**Student:** My film holds a nonionic imidosulfonate photoacid generator in a methacrylate resin. Flory-Huggins theory claims a critical interaction parameter
$$\chi_c=\tfrac12\left(N_a^{-1/2}+N_p^{-1/2}\right)^2,\qquad \phi_c=\frac{N_p^{1/2}}{N_a^{1/2}+N_p^{1/2}},$$
where an additive molecule fills $N_a$ lattice sites, a polymer chain fills $N_p$, and $\phi$ is the fraction of sites held by additive. I want to see it in something I can solve by hand.

**Lecturer:** Take $N_a=1$ and $N_p=4$. These are the smallest unequal sizes whose square roots are both integers, so the answer will be rational.

**Student:** Why not one site each?

**Lecturer:** Then swapping the components changes nothing, and the model can't show which one is enriched at the critical point.

**Student:** Flory-Huggins is a mean-field theory. Why should I trust it for a chain of four sites?

**Lecturer:** We choose a lattice on which it can be derived. A phase has $M$ sites, all filled, and every site neighbours every other. Each chain bond carries statistical weight $1/M$. Each pair of unlike sites costs energy $\chi k_BT/M$, which defines $\chi$ per site. Separate phases don't interact, and each uses its own $M$.

There are $n_a=\phi M$ additives and $n_p=(1-\phi)M/4$ chains, with the two chain ends distinguishable. Order all the sites, then read off the additives one by one and the chains in groups of four. Permuting whole molecules of one kind gives nothing new, so the total weight of the arrangements is
$$W=\frac{M!}{n_a!\,n_p!}\,M^{-3n_p}.$$

**Student:** And the energy? Don't different arrangements have different energies?

**Lecturer:** Not here. There are $\phi M\cdot(1-\phi)M$ unlike pairs in every arrangement, so the energy is $Mk_BT\,\chi\phi(1-\phi)$. With Stirling's formula, the terms in $\ln M$ cancel, and as $M\to\infty$
$$\frac{\ln W}{M}\to-\phi\ln\phi-\frac{1-\phi}{4}\ln(1-\phi)+\frac{\ln4-3}{4}(1-\phi).$$
At $\phi=1/2$ and $M$ = 800, the factorials give 0.2279 and the limit gives 0.2315.

**Student:** That last term isn't in Flory-Huggins.

**Lecturer:** It is linear in $\phi$. Summed over phases, it depends on the total number of polymer sites, which demixing conserves. It therefore cancels when we compare one phase with several. What remains is the free energy per site in units of $k_BT$:
$$f(\phi)=\phi\ln\phi+\frac{1-\phi}{4}\ln(1-\phi)+\chi\phi(1-\phi).$$

**Student:** Now you set two derivatives to zero?

**Lecturer:** We can complete a square instead. The curvature is
$$f''=\frac1\phi+\frac1{4(1-\phi)}-2\chi
=2\left(\frac98-\chi\right)+\frac{(3\phi-2)^2}{4\phi(1-\phi)}.$$
The last term is never negative, and it vanishes at $\phi=2/3$. If $\chi\le9/8$, then $f$ is convex and no split into phases lowers the free energy. If $\chi>9/8$, then $f''(2/3)<0$, and a small split about $\phi=2/3$ does lower it. Hence
$$\chi_c=\frac98,\qquad\phi_c=\frac23.$$

**Student:** Show me numbers on both sides of the threshold.

**Lecturer:** Split a phase at $\phi=2/3$ into equal halves at $2/3\pm\delta$, with $\delta$ = 0.1. The change in free energy per site is
$$\Delta f=\tfrac12\left[f(\tfrac23+\delta)+f(\tfrac23-\delta)\right]-f(\tfrac23).$$

| $\chi$ | $\Delta f$ | Effect of this split |
|---|---|---|
| 1.1 | 3.37 × 10⁻⁴ | raises the free energy |
| 1.2 | −6.63 × 10⁻⁴ | lowers the free energy |

Setting $f''=0$ also gives the edges of the locally unstable range:
$$\phi_\pm=\frac{8\chi+3\pm\sqrt{(8\chi-9)(8\chi-1)}}{16\chi},\qquad \chi\ge\frac98.$$
At $\chi$ = 1.2 they are 0.538 and 0.775. At $\chi=9/8$ the root vanishes and both edges meet at $2/3$.

**Student:** I'd have expected the critical mixture to be rich in polymer, since the polymer is the large molecule.

**Lecturer:** Look at the two entropic terms in the curvature. The polymer term carries a factor $1/4$. At the minimum of their sum, their slopes balance:
$$\frac1{\phi^2}=\frac1{4(1-\phi)^2}.$$
So $\phi=2(1-\phi)$: the polymer fraction must be half the additive fraction. The critical mixture is rich in the smaller molecule.

**Student:** Fine, but that is one pair of sizes. Does it agree with the general statement?

**Lecturer:** Insert $N_a=1$ and $N_p=4$:
$$\chi_c=\tfrac12\left(1+\tfrac12\right)^2=\frac98,\qquad \phi_c=\frac{2}{1+2}=\frac23.$$
Both agree. The same counting, with $N-1$ bonds in a molecule of $N$ sites, gives for any sizes
$$f=\frac{\phi}{N_a}\ln\phi+\frac{1-\phi}{N_p}\ln(1-\phi)+\chi\phi(1-\phi),$$
again up to linear terms. Write $a=N_a^{-1/2}$ and $b=N_p^{-1/2}$. Then
$$f''=(a+b)^2-2\chi+\frac{[a(1-\phi)-b\phi]^2}{\phi(1-\phi)}.$$
The square vanishes at $\phi_c=a/(a+b)$, which is the stated fraction, and the threshold is $\chi_c=(a+b)^2/2$.

**Student:** Then give me my resist.

**Lecturer:** I can give you a model of it. Assume that the generator fills 4 sites and the resin chain 100, with $\chi$ defined for that same site volume. Then $\chi_c$ = 0.180 and $\phi_c$ = 0.833.

**Student:** My loading is nowhere near that fraction. Say the additive fraction is 0.1. Surely $\chi_c$ is irrelevant to me.

**Lecturer:** Test that with an assumed $\chi$ of 0.5, which is above $\chi_c$. At your loading, $f''$ reaches zero at $\chi$ = 1.26, so the film is stable against small composition changes.

**Student:** So I'm safe.

**Lecturer:** Against small changes, yes. Now move a small fraction $\varepsilon$ of the sites into a new phase of composition $\phi'$. Conservation of additive shifts the remainder slightly, and to first order in $\varepsilon$ the free energy per site changes by
$$\varepsilon\left[f(\phi')-f(\phi)-(\phi'-\phi)f'(\phi)\right].$$
For $\phi'$ = 0.9, the bracket is −0.0198. It is negative, so this large composition change lowers the free energy even though small ones raise it. Your film is metastable in this model.

**Student:** Then what does $\chi_c$ guarantee?

**Lecturer:** At or below $\chi_c$, $f$ is convex, so the bracket can't be negative for any $\phi$ and $\phi'$. The mixture is then stable at every loading. Above $\chi_c$, stability depends on the loading, and you must test large splits as well as the sign of $f''$.

At $\chi_c$ the bracket never falls below zero, whereas at $\chi$ = 0.5 it becomes negative once the new phase is rich enough in additive. The plot shows the bracket against $\phi'$ for your model resist, with $N_a$ = 4, $N_p$ = 100 and the loading $\phi$ = 0.1 held fixed. Both curves touch zero at $\phi'=\phi$ and rise on either side, which is why a test with small changes alone misses the difference.

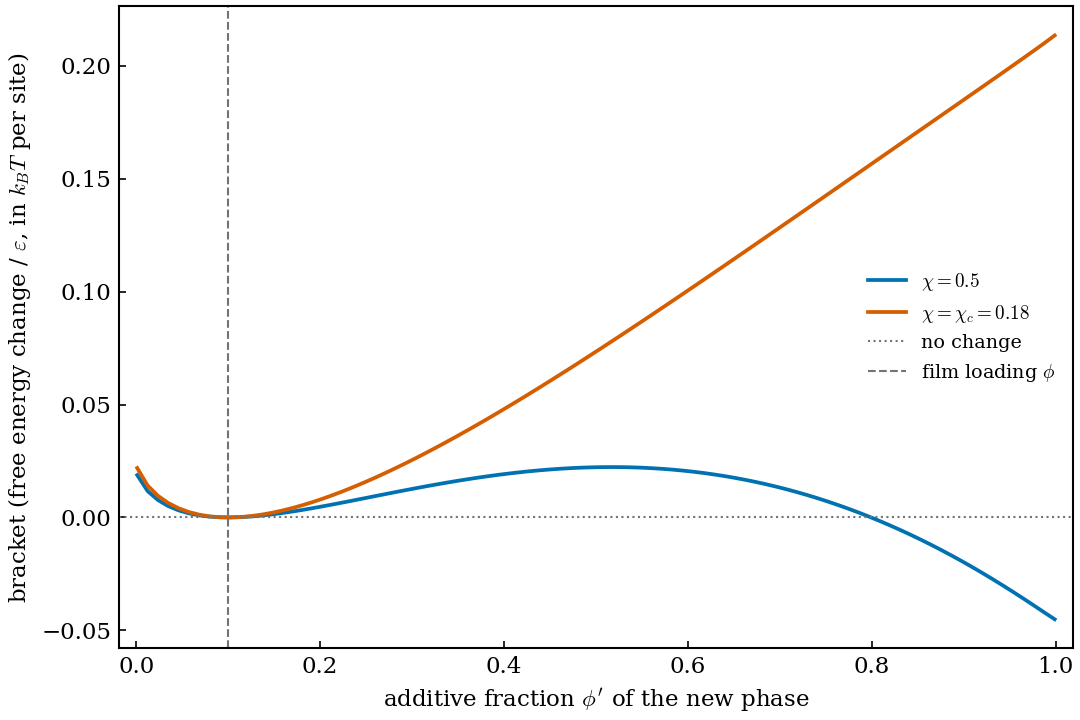

